# One mode is enough: the optimal-fluctuation exponent in a nanowire subband

## Question and conventions

I want the smallest model that gives the band-tail exponent for white-noise disorder, with its numerical factor. A single basis function does it, provided its width is left free.

The setting is the lowest subband of a model silicon nanowire, so $d=1$. I keep this one subband and one valley, and count states per spin. Energies are measured from the disorder-free subband edge, and the tail lies at $E=-|E|<0$. With $m$ the effective mass along the wire and $b=\hbar^2/2m$,

$$H=-b\,\frac{d^2}{dx^2}+V(x),\qquad \langle V\rangle=0,\qquad \langle V(x)V(x')\rangle=g\,\delta(x-x').$$

$V$ is Gaussian, so a potential profile has the weight $\exp[-\int V^2dx/2g]$. In one dimension $g$ has the unit energy² × length.

The statement to be reproduced is, for the leading term of the density of states $\rho$ deep in the tail,

$$\ln\rho\simeq-C_d\,\frac{|E|^{2-d/2}\,b^{d/2}}{g},\qquad C_d=\frac12\int\phi^4\,d^dr,\qquad -\nabla^2\phi+\phi=\phi^3,$$

where $\phi$ is the positive, decaying solution and lengths in the last two expressions are scaled by $\sqrt{b/|E|}$. For $d=1$ the solution is $\phi=\sqrt2\,\mathrm{sech}\,x$, and hence $C_1=8/3$.

## The 1 × 1 Hamiltonian

My basis is one normalised function,

$$\psi_\kappa(x)=\sqrt{\kappa/2}\;\mathrm{sech}(\kappa x).$$

I need two integrals:

$$\int\psi_\kappa'^2\,dx=\frac{\kappa^2}{3},\qquad \int\psi_\kappa^4\,dx=\frac{\kappa}{3}.$$

The Hamiltonian matrix is then a single number,

$$\varepsilon_\kappa=\frac{b\kappa^2}{3}+\int V\psi_\kappa^2\,dx .$$

The second term is linear in a Gaussian field, so it is itself Gaussian. Its mean is zero and its variance is $g\int\psi_\kappa^4dx=g\kappa/3$. The level density of the one-mode model follows in closed form:

$$p_\kappa(-|E|)=\frac{e^{-A(\kappa)}}{\sqrt{2\pi g\kappa/3}},\qquad A(\kappa)=\frac{3\,(|E|+b\kappa^2/3)^2}{2g\kappa}.$$

Two costs compete in $A$. A narrow mode has a large kinetic energy, which the potential must make up. A wide mode averages the disorder over a long stretch, which reduces the variance.

## Letting the width go

Setting $d\ln A/d\kappa=0$ gives

$$\frac{4b\kappa/3}{|E|+b\kappa^2/3}=\frac1\kappa\quad\Rightarrow\quad b\kappa^2=|E| .$$

The kinetic energy at this width is $|E|/3$, so the potential term has to supply $-4|E|/3$. Putting this back,

$$A_*=\frac{3}{2g\kappa}\left(\frac{4|E|}{3}\right)^2=\frac83\,\frac{|E|^{3/2}\,b^{1/2}}{g}.$$

This is the general exponent at $d=1$, factor included. At fixed $\kappa$ the exponent is a quadratic function of $|E|$; the power $3/2$ comes from readjusting the width at each energy.

To see how sharp the choice of width is, I put $\kappa=s\sqrt{|E|/b}$ and find

$$\frac{A}{A_*}=\frac{9}{16\,s}\left(1+\frac{s^2}{3}\right)^2 .$$

A mode twice too wide ($s=1/2$) multiplies the exponent by 1.32, and one twice too narrow ($s=2$) by 1.53.

## Why one mode loses nothing

**The well.** Among all profiles with a prescribed value $U=\int V\psi^2dx$, the most probable one minimises $\int V^2dx$. A Lagrange multiplier makes it proportional to $\psi^2$:

$$V=\frac{U\,\psi^2}{\int\psi^4dx}.$$

With $U=-4|E|/3$ and the optimal width this is

$$V(x)=-2|E|\,\mathrm{sech}^2(\kappa x)=-|E|\,\phi^2(\kappa x).$$

Inserting $\psi_\kappa$ into the full Schrödinger equation with this well gives

$$-b\psi_\kappa''+V\psi_\kappa=-|E|\psi_\kappa .$$

So the mode is an eigenfunction of the full Hamiltonian in its own optimal well. It has no nodes, hence it is the ground state, and $-|E|$ is the true ground-state energy there.

**The competitors.** Could another well reach the same energy at lower cost? Take any square-integrable $V$ with ground-state energy $-|E|$ and real normalised ground state $\psi$, and write $\tau=\int\psi'^2dx$. The energy condition reads $-\int V\psi^2dx=|E|+b\tau$. The Cauchy–Schwarz inequality then gives

$$\frac{1}{2g}\int V^2dx\ \ge\ \frac{(|E|+b\tau)^2}{2g\int\psi^4dx}.$$

The sharp Gagliardo–Nirenberg inequality on the line, for normalised $\psi$, is $\int\psi^4dx\le\sqrt{\tau/3}$. I name the kinetic integral $\tau=\kappa^2/3$, which defines a $\kappa$ for any $\psi$. The right-hand side is then at least $A(\kappa)$, the function from the one-mode model, and therefore at least $A_*$. No other well is cheaper.

**A wrong shape for contrast.** With a Gaussian mode of free width the same minimisation gives $8\sqrt\pi/3^{3/2}=$ 2.729 in place of $8/3=$ 2.667. The power of $|E|$ survives, but the factor comes out too large.

## Numbers for the model wire

I take an assumed effective mass of 0.2 $m_e$ and an assumed square cross-section of side $w=$ 5 nm with hard walls. The disorder in the wire is white noise in three dimensions with strength $g_3$. I fix $g_3$ by an assumed root-mean-square value $\sigma=$ 10 meV for the potential averaged over a cube of side $w$, which means $g_3=\sigma^2w^3$.

The transverse function is $\chi=(2/w)\sin(\pi y/w)\sin(\pi z/w)$. Projecting the potential on it gives the strength along the wire:

$$g=g_3\int\chi^4\,dy\,dz=\frac{9g_3}{4w^2}=\frac94\,\sigma^2w .$$

The two model constants are $b=$ 190 meV nm² and $g=$ 1120 meV² nm.

At $|E|=$ 50 meV the optimal mode has $1/\kappa=$ 1.95 nm. Its level has the mean energy 16.7 meV and the standard deviation 13.9 meV. The tail energy lies 4.81 standard deviations below that mean, and half the square of this number is the exponent, 11.6.

If I now go to 100 meV and keep the width frozen at the value for 50 meV, the exponent is 35.4. Readjusting the width lowers it to 32.7.

Each frozen-width curve touches the straight line of $A_*$ at the one energy for which its width is optimal, and lies above it everywhere else. Plotted on logarithmic axes is the exponent against $|E|$ for the model wire, with $b=$ 190 meV nm² and $g=$ 1120 meV² nm held fixed; the two frozen widths are the optimal ones for 25 meV and 100 meV.

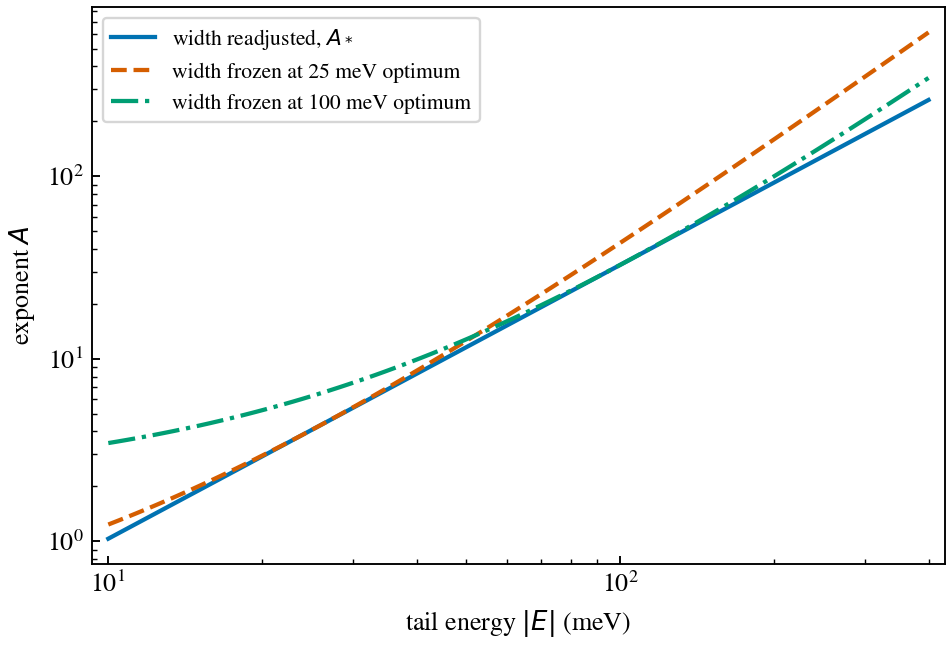

## Against the full density of states on the line

For Gaussian white noise on an infinite line the number of states per length below $E$ is known in closed form (Frisch and Lloyd; Halperin). In my notation, for $E=-|E|$,

$$N=\frac{k_0}{\pi^2\,[\mathrm{Ai}^2(X)+\mathrm{Bi}^2(X)]},\qquad k_0=\left(\frac{g}{2b^2}\right)^{1/3},\qquad X=\frac{|E|}{E_0},\qquad E_0=\left(\frac{g^2}{4b}\right)^{1/3}.$$

For large $X$, $\mathrm{Ai}$ decays and $\mathrm{Bi}^2\simeq e^{4X^{3/2}/3}/(\pi\sqrt X)$. Since $k_0\sqrt X=\sqrt{|E|/b}=\kappa$, this becomes

$$N\simeq\frac{\kappa}{\pi}\,e^{-4X^{3/2}/3},\qquad \frac43X^{3/2}=\frac83\,\frac{|E|^{3/2}b^{1/2}}{g}=A_* .$$

Differentiating $N$ to get $\rho$ changes the prefactor by a power of $|E|$. That adds a logarithm to $\ln\rho$ and leaves the leading term $-A_*$ as it is.

For a comparison at finite energy I define $B=-\ln(\pi N/\kappa)$ from the full Airy expression. It should approach $A_*$. For the model wire $E_0=$ 11.8 meV, and I get:

| $\lvert E\rvert$ (meV) | $X$ | one-mode exponent $A_*$ | full line, $B$ |
|---|---|---|---|
| 25 | 2.11 | 4.090 | 4.187 |
| 50 | 4.22 | 11.57 | 11.59 |
| 100 | 8.44 | 32.72 | 32.72 |

The relative difference between the last two columns shrinks from row to row.

## The same mode in two and three dimensions

The argument carries over to $d=1,2,3$. I take $\psi=\kappa^{d/2}f(\kappa r)$ with $f$ normalised, $t=\int|\nabla f|^2d^dr$ and $i=\int f^4d^dr$. The exponent is

$$A=\frac{(|E|+bt\kappa^2)^2}{2g\,i\,\kappa^d}.$$

Its minimum over $\kappa$ lies at $bt\kappa^2=d|E|/(4-d)$, and there

$$A_*=C[f]\,\frac{|E|^{2-d/2}b^{d/2}}{g},\qquad C[f]=8\,(4-d)^{d/2-2}\left(\frac td\right)^{d/2}\frac1i .$$

The energy dependence is now that of the general statement in each dimension. What remains is the shape $f$. Making $A$ stationary under changes of $\psi$ at fixed norm gives

$$-b\nabla^2\psi+V\psi=-|E|\psi,\qquad V=-\frac{(|E|+T)\,\psi^2}{\int\psi^4d^dr},\qquad T=b\int|\nabla\psi|^2d^dr .$$

Writing $V=-|E|\phi^2$ and scaling lengths by $\sqrt{b/|E|}$ turns this into $-\nabla^2\phi+\phi=\phi^3$. The cost $\int V^2d^dr/2g$ then has the factor $C_d=\frac12\int\phi^4d^dr$. By Weinstein's theorem the minimum over shapes is attained for these $d$ by the positive radial solution, so $C[f]\ge C_d$ for every trial shape.

I can therefore reuse $f\propto\mathrm{sech}\,r$ as a one-mode estimate from above. With $M=\int_0^\infty r^{d-1}\mathrm{sech}^2r\,dr$ and $Q=\int_0^\infty r^{d-1}\mathrm{sech}^4r\,dr$, integration by parts gives:

- $d=2$: $M=\ln2$ and $Q=\frac23\ln2-\frac16$;
- $d=3$: $M=\pi^2/12$ and $Q=(\pi^2-6)/18$.

The gradient integral is $K=M-Q$, because $\tanh^2r=1-\mathrm{sech}^2r$. With the solid angle $\Omega$ equal to $2\pi$ or $4\pi$, I have $t=K/M$ and $i=Q/(\Omega M^2)$. The results are

$$C_2<\frac{4\pi\ln2\,(2\ln2+1)}{4\ln2-1},\qquad C_3<\frac{32\pi}{3\sqrt3}\,\frac{K^{3/2}M^{1/2}}{Q},\qquad K=\frac{\pi^2+12}{36},$$

or $C_2<$ 11.73 and $C_3<$ 38.64.

The inequalities are strict. In $d>1$ the Laplacian of $\mathrm{sech}\,r$ contains the extra term $-(d-1)\,\mathrm{sech}\,r\,\tanh r/r$. The stationarity condition would need $\tanh r/r$ to be a constant plus a multiple of $\mathrm{sech}^2r$, and its $1/r$ decay rules that out. In $d=1$ the extra term is absent, and the single mode gives the full answer: $C_1=8/3$.